# Utilisation against uniformity in a depleting channel reactor

**Geometry.** Gas flows along $x$ through a flat channel of height $H$ and width $w$. The wall at $y=0$ is reactive over $0\le x\le L$, and all other walls are inert. Nothing varies across the width.

**Symbols.**

- $c$: number density of the precursor; $c_0$: its inlet value.
- $U$: mean gas velocity at reactor temperature and pressure.
- $k$: first-order surface rate constant, a velocity. The flux consumed by the wall is $kc$ at $y=0$.
- $n_f$: number density of film atoms. Each consumed precursor molecule adds one film atom.
- $E$: utilisation, the fraction of the entering precursor that becomes film on $0\le x\le L$.
- $N=(h_{\max}-h_{\min})/(h_{\max}+h_{\min})$: non-uniformity of the thickness $h(x)$ over the same length.

**Premises.** Steady flow, uniform temperature and pressure, ideal gas, constant $k$ and $n_f$, no gas-phase reaction. Problems 1 to 4 also assume a constant volume flow, a density $c$ that is uniform over the height, and no diffusion along $x$. Problems 5 and 6 relax these three premises one at a time.

## Problem 1: Depletion along the channel

The velocity profile is $u(y)$ with mean $U$. Find $c(x)$ and the film thickness after a time $t$.

**Solution.** Balance the precursor in a slice of length $dx$. Per unit width,

$$\frac{d}{dx}\int_0^H u(y)\,c\,dy=-k\,c .$$

Since $c$ does not depend on $y$, it leaves the integral, and $\int_0^H u\,dy=UH$. Hence

$$UH\,\frac{dc}{dx}=-kc,\qquad c(x)=c_0\,e^{-kx/(UH)} .$$

The shape of $u(y)$ has dropped out; its mean remains. Define the Damköhler number

$$\mathrm{Da}=\frac{kL}{UH},\qquad \xi=\frac{x}{L}.$$

Then $c=c_0e^{-\mathrm{Da}\,\xi}$. The wall receives $kc$ atoms per area and time, so

$$h(x)=\frac{k\,c(x)\,t}{n_f}=h_0\,e^{-\mathrm{Da}\,\xi},\qquad h_0=\frac{kc_0t}{n_f}.$$

Thickness and precursor density fall by the same factor along the channel.

## Problem 2: Utilisation

Find $E$ from the gas that leaves, then from the film that grows. Find the mean thickness.

**Solution.** *From the gas.* The inflow per width is $UHc_0$ and the outflow is $UHc_0e^{-\mathrm{Da}}$. What is missing at the outlet is in the film:

$$E=1-e^{-\mathrm{Da}}=1-\exp\!\left(-\frac{kL}{UH}\right).$$

*From the film.* The wall consumes, per width and time,

$$\int_0^L kc\,dx=kc_0L\int_0^1e^{-\mathrm{Da}\,\xi}\,d\xi=kc_0L\,\frac{1-e^{-\mathrm{Da}}}{\mathrm{Da}} .$$

Division by $UHc_0$ gives the prefactor $kL/(UH\,\mathrm{Da})=1$, hence the same $E$.

The integral over $\xi$ also gives the mean thickness:

$$\bar h=h_0\,\frac{E}{\mathrm{Da}} .$$

## Problem 3: The trade-off

Express $N$ through $E$ alone. Show that $N$ rises with $E$ and lies between $E/2$ and $E$.

**Solution.** The exponential falls monotonically, so $h_{\max}=h_0$ at the inlet edge and $h_{\min}=h_0e^{-\mathrm{Da}}=h_0(1-E)$ at the outlet edge. Therefore

$$N=\frac{1-(1-E)}{1+(1-E)}=\frac{E}{2-E}=\tanh\frac{\mathrm{Da}}{2}.$$

The rate constant, speed, height and length enter through $E$ and in no other way. Two reactors with equal $E$ have equal $N$.

The slope is

$$\frac{dN}{dE}=\frac{2}{(2-E)^2}>0,$$

so a gain in utilisation is paid for in uniformity. For $0<E<1$,

$$N-\frac E2=\frac{E^2}{2(2-E)}>0,\qquad E-N=\frac{E(1-E)}{2-E}>0,$$

which proves $E/2<N<E$. For $E\to0$ the ratio $N/E$ tends to $1/2$.

## Problem 4: Design for a tolerated non-uniformity

The film may have at most $N=N_t$. Find the largest utilisation, the least gas speed and the precursor fed per film atom. What does halving $N_t$ cost? What does a change of $H$ do at fixed volume flow?

**Solution.** Solve $N_t(2-E)=E$ for $E$:

$$E_t=\frac{2N_t}{1+N_t}.$$

Then $1-E_t=(1-N_t)/(1+N_t)$, and $\mathrm{Da}=-\ln(1-E)$ gives

$$\mathrm{Da}_t=\ln\frac{1+N_t}{1-N_t},\qquad U_t=\frac{kL}{H\,\mathrm{Da}_t}.$$

$N$ increases with $\mathrm{Da}$, and $\mathrm{Da}$ decreases with $U$. So $U_t$ is the least speed that meets the tolerance.

Each film atom needs $1/E_t=(1+N_t)/(2N_t)$ precursor molecules at the inlet. Halving $N_t$ multiplies this number by

$$\frac{(1+N_t/2)/N_t}{(1+N_t)/(2N_t)}=\frac{2+N_t}{1+N_t},$$

which lies between $3/2$ and $2$ for $0<N_t<1$ and tends to 2 for a tight tolerance.

With the volume flow $Q=UHw$ and the reactive area $A=Lw$,

$$\mathrm{Da}=\frac{kA}{Q}.$$

At fixed $Q$, $k$ and $A$ the height cancels: a lower ceiling speeds up the gas and leaves $E$ and $N$ unchanged. For a molar flow $\dot n$ at pressure $P$, $Q=\dot nRT/P$, so

$$\mathrm{Da}=\frac{kAP}{\dot nRT}.$$

At fixed $\dot n$, $T$ and $k$, a lower pressure therefore reduces both $N$ and $E$.

## Problem 5: Diffusion across and along the channel

Let the precursor have diffusivity $D$.

(a) Take $u=U$ at every height and allow $c$ to vary with $y$, without diffusion along $x$. Find the positive separated solution and its utilisation. When is the growth kinetically limited?

(b) Take $c$ uniform over the height, but keep diffusion along $x$. Find the rate of the exponential that decays downstream.

**Solution.** (a) The equations are

$$U\frac{\partial c}{\partial x}=D\frac{\partial^2c}{\partial y^2},\qquad D\frac{\partial c}{\partial y}\Big|_{0}=kc\Big|_{0},\qquad \frac{\partial c}{\partial y}\Big|_{H}=0 .$$

The form

$$c\propto\cos\!\left[\mu\left(1-\frac yH\right)\right]\exp\!\left(-\frac{D\mu^2x}{UH^2}\right)$$

satisfies the first and the last. The wall condition becomes

$$\mu\tan\mu=B,\qquad B=\frac{kH}{D}.$$

The root with $0<\mu<\pi/2$ keeps $c$ positive over the whole height. Let the gas enter with this profile. Over the length $L$ the exponent is

$$\frac{D\mu^2L}{UH^2}=\mathrm{Da}\,\frac{\mu^2}{B}.$$

The height average and the wall value of $c$ decay with this same exponent. The first fixes $E$ and the second fixes $h(x)$:

$$E=1-\exp\!\left(-\mathrm{Da}\,\frac{\mu^2}{B}\right),\qquad N=\frac{E}{2-E}.$$

The relation between $N$ and $E$ survives; the link between $E$ and $k$ changes.

Since $\tan\mu>\mu$ in this interval, $\mu^2<B$: with a finite $D$ across the channel, the depletion is slower than in Problem 1. From $\mu\tan\mu=\mu^2+\mu^4/3+\dots$ follows

$$\frac{\mu^2}{B}=1-\frac B3+O(B^2).$$

For $B\to0$ the exponent returns to $\mathrm{Da}$, and the ratio of wall to ceiling density, $\cos\mu$, tends to 1. The kinetic limit is thus $B\ll1$.

(b) The balance is $Uc'=Dc''-(k/H)c$. With $c\propto e^{-\lambda x}$,

$$D\lambda^2+U\lambda-\frac kH=0 .$$

The positive root, divided by the value $k/(UH)$ from Problem 1, is

$$\frac{\lambda UH}{k}=\frac{\sqrt{1+4\delta}-1}{2\delta}=1-\delta+O(\delta^2),\qquad \delta=\frac{kD}{HU^2}.$$

This factor is below 1 for $\delta>0$, because $\sqrt{1+4\delta}<1+2\delta$. Diffusion along $x$ also slows the depletion, and plug flow requires $\delta\ll1$.

## Problem 6: What "dilute" has to mean

Germane deposits by $\mathrm{GeH_4}\to\mathrm{Ge}+2\,\mathrm{H_2}$. Its inlet mole fraction in hydrogen is $y_0$. Include the growth of the volume flow and bound the change of $N$ at given $E$.

**Solution.** Let $X(x)$ be the fraction of germane consumed up to $x$. One gas molecule becomes two, so the total flow grows by the factor $1+y_0X$. At constant $T$ and $P$,

$$c=c_0\,\frac{1-X}{1+y_0X}.$$

With $\mathrm{Da}$ formed from the inlet velocity, the balance reads

$$\frac{dX}{d\xi}=\mathrm{Da}\,\frac{1-X}{1+y_0X}.$$

Separate the variables and integrate from $X=0$ to $X=E$:

$$\mathrm{Da}=-(1+y_0)\ln(1-E)-y_0E .$$

For $y_0\to0$ this is Problem 2. The thickness ratio of outlet to inlet edge is $(1-E)/(1+y_0E)$, so

$$N=\frac{(1+y_0)E}{2-(1-y_0)E}.$$

Relative to $E/(2-E)$ this is larger by the fraction

$$\frac{2y_0(1-E)}{2-(1-y_0)E}<y_0\qquad(0<E<1).$$

The bound holds because $2(1-E)<2-(1-y_0)E$. At given utilisation, the relative error of the simple trade-off is smaller than the inlet mole fraction.

## Problem 7: Reversing the flow

Return to the premises of Problem 1. Half of the deposition time the gas enters at $x=0$, the other half at $x=L$, with equal speed and inlet density. The switching time is taken as zero. Find $N$ and the utilisation allowed by a tolerance $N_t$.

**Solution.** Each half has the utilisation $E=1-e^{-\mathrm{Da}}$, so the whole run has it too. The thicknesses add:

$$h=\frac{h_0}{2}\left[e^{-\mathrm{Da}\,\xi}+e^{-\mathrm{Da}(1-\xi)}\right]=h_0\,e^{-\mathrm{Da}/2}\cosh\!\left[\mathrm{Da}\left(\xi-\tfrac12\right)\right].$$

The film is thickest at both edges and thinnest in the middle:

$$N_{\rm rev}=\frac{\cosh(\mathrm{Da}/2)-1}{\cosh(\mathrm{Da}/2)+1}=\tanh^2\frac{\mathrm{Da}}4 .$$

Put $q=\tanh(\mathrm{Da}/4)$. One-way flow has $N=\tanh(\mathrm{Da}/2)=2q/(1+q^2)$, hence

$$\frac{N_{\rm rev}}{N}=\frac{q(1+q^2)}2<1 .$$

At equal utilisation the reversed run is more uniform. Setting $q=\sqrt{N_t}$ gives

$$\mathrm{Da}_{\rm rev}=2\ln\frac{1+\sqrt{N_t}}{1-\sqrt{N_t}},\qquad E_{\rm rev}=\frac{4\sqrt{N_t}}{(1+\sqrt{N_t})^2}.$$

For small $N_t$ the allowed utilisation scales as $\sqrt{N_t}$ instead of $N_t$.

## Problem 8: Germanium from dilute germane

A channel with $L=$ 30 cm, $w=$ 25 cm and $H=$ 2 cm runs at 650 K and 100 torr. The feed is 0.1 % GeH$_4$ in H$_2$, and the gas speed is 1 m/s. The model assumes $k=$ 0.5 cm/s, $D=$ 15 cm²/s and a film with $n_f=$ 4.4 × 10²² atoms/cm³.

(a) Find $E$, $N$ and the growth rates at both edges.

(b) The tolerance is $N_t=$ 2 %. Find the operating points for one-way and for reversed flow.

(c) Compare the time and the germane needed for a mean thickness of 100 nm.

(d) Check the premises.

**Solution.** (a) The inlet density is

$$c_0=\frac{y_0P}{k_BT},$$

which is 1.49 × 10¹⁵ cm⁻³. The Damköhler number is 0.0750. Problems 2 and 3 give $E=$ 7.23 % and $N=$ 3.75 %.

The growth rate at the inlet edge is $kc_0/n_f=$ 0.169 nm/s. At the outlet edge it is smaller by the factor $1-E$, namely 0.157 nm/s.

(b) The non-uniformity in (a) exceeds the tolerance, so one-way flow has to be faster. Problem 4 gives $\mathrm{Da}_t=$ 0.0400 and $U_t=$ 1.87 m/s. Reversed flow, by Problem 7, meets the same tolerance at $\mathrm{Da}_{\rm rev}=$ 0.570, hence at 0.132 m/s.

(c) From $\bar h=h_0E/\mathrm{Da}$, the time for a mean thickness $\bar h$ and the number of germane molecules fed are

$$t=\frac{\bar h\,n_f}{kc_0}\,\frac{\mathrm{Da}}{E},\qquad M=\frac{n_f\,\bar h\,Lw}{E}.$$

| Operation | $U$ (m/s) | $E$ (%) | $N$ (%) | $t$ (s) | $M$ (mol) |
|---|---|---|---|---|---|
| one-way, speed as given | 1 | 7.23 | 3.75 | 615 | 0.00758 |
| one-way, at tolerance | 1.87 | 3.92 | 2 | 604 | 0.0140 |
| reversed, at tolerance | 0.132 | 43.4 | 2 | 777 | 0.00126 |

At equal tolerance, reversal raises the utilisation by a factor of 11.1 and cuts the germane fed by the same factor. The deposition time grows by a factor of 1.29, because the more depleted gas has a lower mean density over the wall.

The tolerance $N_t$ is varied in the plot of the allowed utilisation, which under the premises of Problem 1 depends on no other parameter. The curve for reversed flow rises steeply from zero and then flattens, while the one for one-way flow stays nearly straight and far below it. At the marked tolerance of 2 % they stand at 43.4 % and 3.92 %.

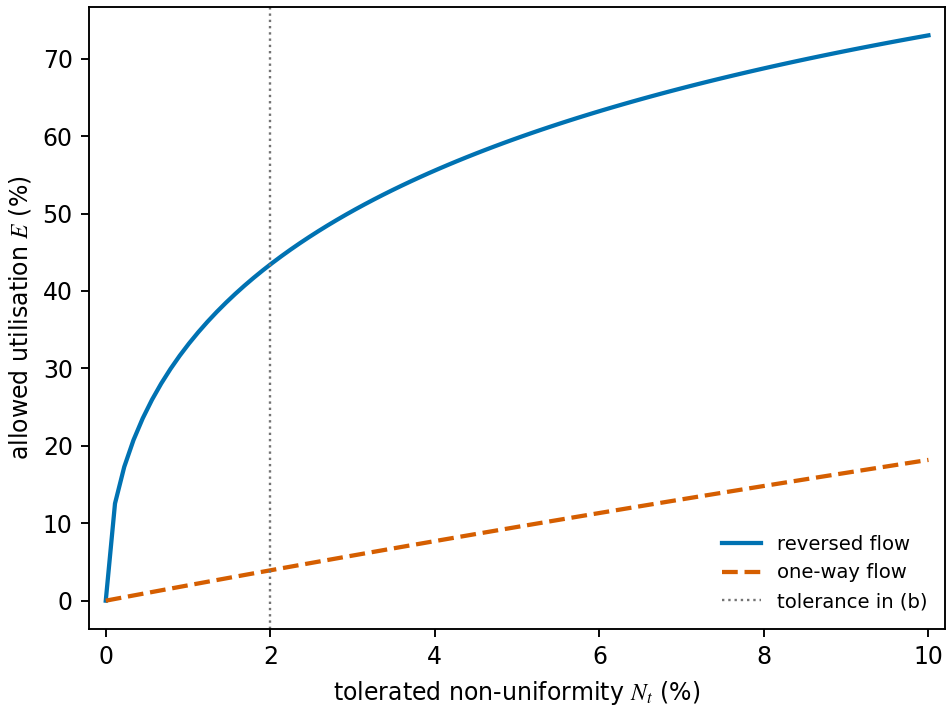

(d) *Across the channel:* $B=$ 0.0667, and the root of $\mu\tan\mu=B$ gives $\mu^2/B=$ 0.9782. The exponent is lower than $\mathrm{Da}$ by 2.2 %.

*Along the channel:* $\delta=$ 1.1 × 10⁻⁴ for one-way flow at tolerance and 0.022 for reversed flow. By Problem 5(b) the decay rates are lower by 0.011 % and 2.1 %.

Both $\tanh(\mathrm{Da}/2)$ and $\tanh^2(\mathrm{Da}/4)$ increase with the exponent. Each of these two corrections, taken alone with the exponential profile of Problem 5, therefore lowers $N$ at the chosen speed and keeps it within the tolerance. It lowers $E$ as well.

*Dilution:* at the one-way utilisation $E_t$, the expansion of the gas raises $N$ by a relative 0.098 %, below the bound $y_0$ of Problem 6.

Within the model, the one-way tolerance of 2 % leaves 96.1 % of the germane unused. By $E_t=2N_t/(1+N_t)$, no choice of $k$, $U$, $H$ or $L$ under the premises of Problem 1 changes that share.